Dear colleague,

The pinning voltage of your photodiode is the height of its potential maximum minus the built-in voltage. I will first give you a calculation that is **wrong** because it omits this subtraction. Then come the test that exposes it, the line at fault, the mended derivation and the size of the error for your 6 µm pixel.

## The model

Take a one-dimensional stack with depth coordinate $x$. The p⁺ surface layer occupies $x<0$. The n layer, with donor density $N_d$, occupies $0<x<d$. The p substrate, with acceptor density $N_a$, occupies $x>d$. My premises are these.

- The junctions are abrupt, the dopants are fully ionised, and the permittivity $\varepsilon$ is uniform. The elementary charge is $q>0$.
- The depletion approximation holds: a region is either neutral or carries the charge of its dopants alone, with sharp edges between the two. The p⁺ layer is doped so heavily that I set its depleted width to zero. The substrate is thick enough to contain its own depleted width.
- Both p regions are grounded, and their holes share one Fermi level $E_{Fp}$.
- The model gives both junctions the same built-in voltage $V_{bi}$, defined as the equilibrium step in electrostatic potential from neutral p material to neutral n material. The two neutral p regions then have the same electrostatic potential $\psi$, and I put $\psi=0$ there.
- The electrons in the n layer obey Boltzmann statistics at temperature $T$, with a single quasi-Fermi level $E_{Fn}$.

The electron quasi-Fermi potential is

$$V=\frac{E_{Fp}-E_{Fn}}{q}.$$

This is the voltage that you control. An n-type contact held at $V$ relative to the substrate imposes this value on the layer when the two exchange electrons freely through an open transfer gate. Positive $V$ is reverse bias. The **pinning voltage** $V_{pin}$ is the value of $V$ at which the neutral part of the n layer shrinks to zero width, and that event is what I mean by full depletion.

Your layer has $d$ = 0.6 µm and $N_d$ = 2 × 10¹⁶ cm⁻³, and I work at 300 K. The remaining parameters are assumed: a substrate doping of 10¹⁶ cm⁻³, a relative permittivity of 12, a built-in voltage of 0.8 V, and a diode covering a fraction 0.5 of the square pixel, so that its area is $A$ = 18 µm². All the numbers below belong to this model.

## The wrong attempt

The attempt starts from the fully depleted layer and looks for the top of the potential. Let the depletion extend a distance $w$ into the substrate. Poisson's equation reads $\psi''=-qN_d/\varepsilon$ in the n layer and $\psi''=+qN_a/\varepsilon$ for $d<x<d+w$. The boundary conditions are $\psi(0)=0$ and $\psi(d+w)=\psi'(d+w)=0$.

In the n layer the potential is a parabola with its maximum $\psi_m$ at some depth $x_m$:

$$\psi(x)=\psi_m-\frac{qN_d}{2\varepsilon}(x-x_m)^2 .$$

The condition at the surface junction gives

$$\psi_m=\frac{qN_d\,x_m^2}{2\varepsilon}. \tag{1}$$

The field vanishes both at $x_m$ and at $d+w$, so by Gauss's law the charge between these planes sums to zero:

$$N_a w=N_d\,(d-x_m). \tag{2}$$

The potential falls from $\psi_m$ to zero in two parabolic pieces, one on each side of the lower junction. Adding them and eliminating $w$ with (2),

$$\psi_m=\frac{qN_d(d-x_m)^2}{2\varepsilon}+\frac{qN_aw^2}{2\varepsilon}=\frac{qN_d(d-x_m)^2}{2\varepsilon s^2},\qquad s\equiv\sqrt{\frac{N_a}{N_a+N_d}}. \tag{3}$$

Equating (1) and (3) gives $d-x_m=s\,x_m$, and therefore

$$x_m=\frac{d}{1+s},\qquad \psi_m=\frac{qN_d\,d^2}{2\varepsilon(1+s)^2}. \tag{4}$$

The attempt now argues that the p regions are at zero volts and the empty well is at $\psi_m$, so that $\psi_m$ is the voltage needed to empty it:

$$V_{pin}=\psi_m=\frac{qN_d\,d^2}{2\varepsilon(1+s)^2}\qquad\textbf{(wrong)}. \tag{5}$$

For your layer $s$ = 0.577, the maximum lies at $x_m$ = 0.380 µm, and the depletion reaches $w$ = 0.439 µm into the substrate. The attempt announces a pinning voltage of **2.18 V, which is wrong**.

Expression (5) has the dimensions of a voltage. For a heavily doped substrate $s\to1$, and (4) puts the maximum in the middle of the layer, as symmetry demands. Neither check involves the zero from which the voltage is counted, so the attempt passes both.

## The symptom

Ask what happens when no voltage is applied. At $V=0$ the diode is in equilibrium, and any neutral part of the n layer stands at $\psi=V_{bi}$ by the definition of the built-in voltage. Each junction must carry this step, so each has already depleted part of the layer.

The relations (1) and (3) between potential drop and depleted width were obtained from a vanishing field at the inner edge of each depleted zone. They therefore apply at the edges of a neutral strip as well. With the drop equal to $V_{bi}$, the upper junction takes a width $\sqrt{2\varepsilon V_{bi}/(qN_d)}$ of the n layer, and the lower one takes $s$ times as much. Together they take

$$d_0=(1+s)\sqrt{\frac{2\varepsilon V_{bi}}{qN_d}}, \tag{6}$$

which is 0.363 µm at your doping.

Now consider a layer whose thickness is $d_0$. Its neutral strip has zero width with nothing applied, so its pinning voltage is zero by definition. But inserting (6) into (5) gives

$$V_{pin}(d_0)=V_{bi}\qquad\textbf{(wrong: it must be zero)}.$$

This is the symptom. Formula (5) demands 0.8 V of reverse bias to deplete a layer that is already depleted. It goes on demanding a positive bias for every thinner layer, although such a layer has no neutral strip left to remove. In your own layer the built-in voltage has depleted 60.6 % of the thickness before any bias is applied, and (5) makes the applied voltage pay for that part too.

## The faulty line

Lines (1) to (4) are correct electrostatics. The fault is in line (5), which equates $\psi_m$, an electrostatic potential, with $V_{pin}$, a quasi-Fermi potential.

To find the relation between the two, write the conduction band edge as $E_c(x)=E_{c0}-q\psi(x)$, where $E_{c0}$ is its value in the neutral p regions. The Boltzmann density is proportional to $\exp[(E_{Fn}-E_c)/k_BT]$, with $k_B$ Boltzmann's constant, and hence to $\exp[q(\psi-V)/k_BT]$. The prefactor follows from equilibrium, where $n=N_d$ at $V=0$ and $\psi=V_{bi}$. Thus

$$n(x)=N_d\exp\!\left[\frac{q\,\bigl(\psi(x)-V_{bi}-V\bigr)}{k_BT}\right]. \tag{7}$$

Neutral n material has $n=N_d$, so its electrostatic potential is

$$\psi=V+V_{bi}. \tag{8}$$

Line (5) used $\psi=V$ in place of (8). Grounding the p regions fixes the Fermi level of their holes, and it leaves the built-in step across the junctions in place.

A different zero of $\psi$ does not rescue the line. If you count $\psi$ from neutral n material in equilibrium, then $\psi=V$ does hold in the neutral strip. The p regions then lie at $-V_{bi}$, however, and the maximum of the depleted layer moves down by the same amount. The subtraction reappears in the boundary condition.

## The mended derivation

Start with a partly filled well and raise $V$. By (8), each junction carries the drop $V+V_{bi}$. The widths depleted in the n layer by the upper and the lower junction are

$$x_1=\sqrt{\frac{2\varepsilon\,(V+V_{bi})}{qN_d}},\qquad x_2=s\,x_1 .$$

The neutral strip between them has the width $t=d-x_1-x_2$. With $\psi_m$ from (4), this width and the number $N$ of electrons in the strip are

$$t(V)=d\left[1-\sqrt{\frac{V+V_{bi}}{\psi_m}}\,\right],\qquad N(V)=A\,N_d\,t(V). \tag{9}$$

Setting $t=0$ gives $V+V_{bi}=\psi_m$, that is

$$\boxed{V_{pin}=\frac{qN_d\,d^2}{2\varepsilon\left[1+\sqrt{N_a/(N_a+N_d)}\,\right]^2}-V_{bi}} \tag{10}$$

under the premises listed above. For a heavily doped substrate, $N_a/N_d\to\infty$, the bracket tends to 2 and

$$V_{pin}+V_{bi}\to\frac{qN_d\,d^2}{8\varepsilon}.$$

Using (6), the result can also be written

$$V_{pin}=V_{bi}\left(\frac{d^2}{d_0^2}-1\right). \tag{11}$$

It vanishes at $d=d_0$, so the symptom is gone. It is positive for $d>d_0$, which is the condition for the layer to hold a neutral strip in equilibrium.

As a check on (9), differentiate the stored charge. Since $dx_1/dV=\varepsilon/(qN_dx_1)$,

$$-q\frac{dN}{dV}=\frac{\varepsilon A\,(1+s)}{x_1}=\frac{\varepsilon A}{x_1}+\frac{\varepsilon A}{x_1/s}.$$

The full depleted width of the lower junction, substrate included, is $x_2(1+N_d/N_a)=x_1/s$. The two terms are therefore the depletion capacitances of the two junctions, connected in parallel as the geometry requires.

Equation (11) also gives you a test. For layers that differ in thickness alone, plot the pinning voltage against $d^2$. The wrong formula predicts a straight line through the origin. The mended one predicts a line of the same slope with intercept $-V_{bi}$. Differences between the pinning voltages of such layers cannot reveal the slip, because the offset cancels in them, but the intercept does.

The squared thickness $d^2$ is varied in the plot of (5) and (10), with $N_d$ = 2 × 10¹⁶ cm⁻³, $N_a$ = 10¹⁶ cm⁻³ and $V_{bi}$ = 0.8 V held fixed. The two lines run parallel, $V_{bi}$ apart, and the mended one crosses zero at the thickness $d_0$ = 0.363 µm, where the wrong one still demands 0.8 V. To the left of this crossing the layer is already depleted with nothing applied, and I continue the mended line there to show its intercept $-V_{bi}$.

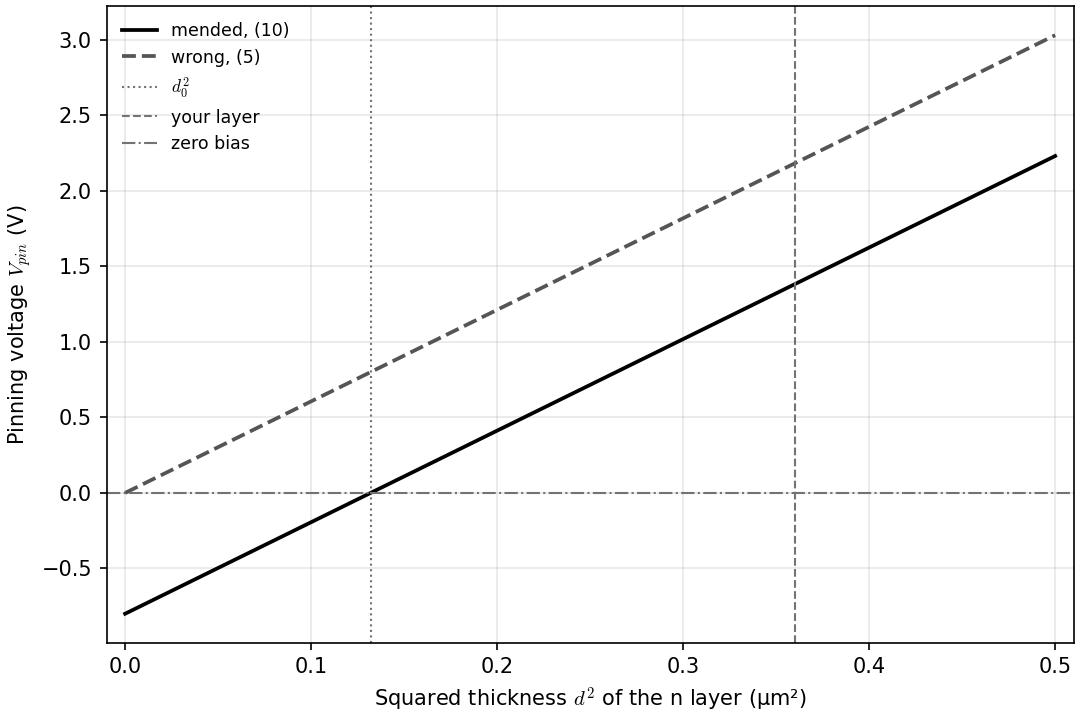

## The size of the error

For your layer, (10) gives

**$V_{pin}$ = 2.18 V − 0.80 V = 1.38 V.**

The wrong answer is too high by the whole built-in voltage. Relative to the correct value the excess is

$$\frac{\psi_m-V_{pin}}{V_{pin}}=\frac{V_{bi}}{\psi_m-V_{bi}}=\frac{d_0^2}{d^2-d_0^2},$$

which here is **57.9 %**.

Because I had to assume the substrate doping, the table repeats the calculation for two further assumed values and for the heavily doped limit. The n layer and $V_{bi}$ are held fixed.

| $N_a$ (cm⁻³) | $s$ | Wrong value (5), V | Correct value (10), V | Excess, % |
|---|---|---|---|---|
| 10¹⁵ | 0.218 | 3.66 | 2.86 | 28.0 |
| 10¹⁶ | 0.577 | 2.18 | 1.38 | 57.9 |
| 10¹⁷ | 0.913 | 1.48 | 0.684 | 117 |
| $\to\infty$ | 1 | 1.36 | 0.557 | 144 |

Raising $N_a$ increases $s$ and lowers $\psi_m$, so the fixed offset becomes a larger share of the answer. In the heavily doped limit the wrong value is more than twice the correct one.

**Swing of the sense node.** Assume that the sense node is reset to $V_R$ = 2.5 V. Its voltage falls as it collects electrons. If it ends below $V_{pin}$ while the gate is open and the two sides share a quasi-Fermi level, then by (9) a neutral strip remains in the photodiode. The swing compatible with full depletion is therefore at most $V_R-V_{pin}$ = 1.12 V. The wrong attempt would put this bound at 0.318 V.

**Choice of thickness.** Suppose you want a pinning voltage $V_*$ = 1.0 V. Equation (11) calls for $d=d_0\sqrt{1+V_*/V_{bi}}$, or 0.545 µm. The wrong formula calls for $d=d_0\sqrt{V_*/V_{bi}}$, or 0.406 µm, and a layer of that thickness pins at 0.200 V. By (9) and (6) the neutral strip holds $N(0)=AN_d(d-d_0)$ electrons at zero bias. That is 6.54 × 10⁴ electrons for the correct design and 1.54 × 10⁴ for the mistaken one, against 8.52 × 10⁴ for your present layer.

**A stricter meaning of empty.** You might ask whether (5) marks the voltage at which the last thermal electrons leave, after the neutral strip has gone. To answer this, insert the parabola of the fully depleted layer into (7), leaving the electrons' own charge out of Poisson's equation. The density is then a Gaussian about $x_m$ whose standard deviation is the Debye length $L_D=\sqrt{\varepsilon k_BT/(q^2N_d)}$, here 29.3 nm. Integration over the n layer gives the mean number of thermal electrons,

$$N_{th}(V)=A\,N_d\,\ell\,\exp\!\left[-\frac{q\,(V-V_{pin})}{k_BT}\right],$$

$$\ell=\sqrt{\frac{\pi}{2}}\,L_D\left[\operatorname{erf}\frac{x_m}{\sqrt2\,L_D}+\operatorname{erf}\frac{d-x_m}{\sqrt2\,L_D}\right],$$

with $\ell$ = 73.4 nm. This number falls to one at $V=V_{pin}+(k_BT/q)\ln(AN_d\ell)$, which is 1.65 V. At the wrong value $V=\psi_m$ the exponential equals $\exp(-qV_{bi}/k_BT)$, and the mean number is 9.6 × 10⁻¹⁰. The wrong value thus lies 0.537 V above the one-electron point, and 0.8 V above the pinning voltage of 1.38 V at which the neutral strip of your layer closes.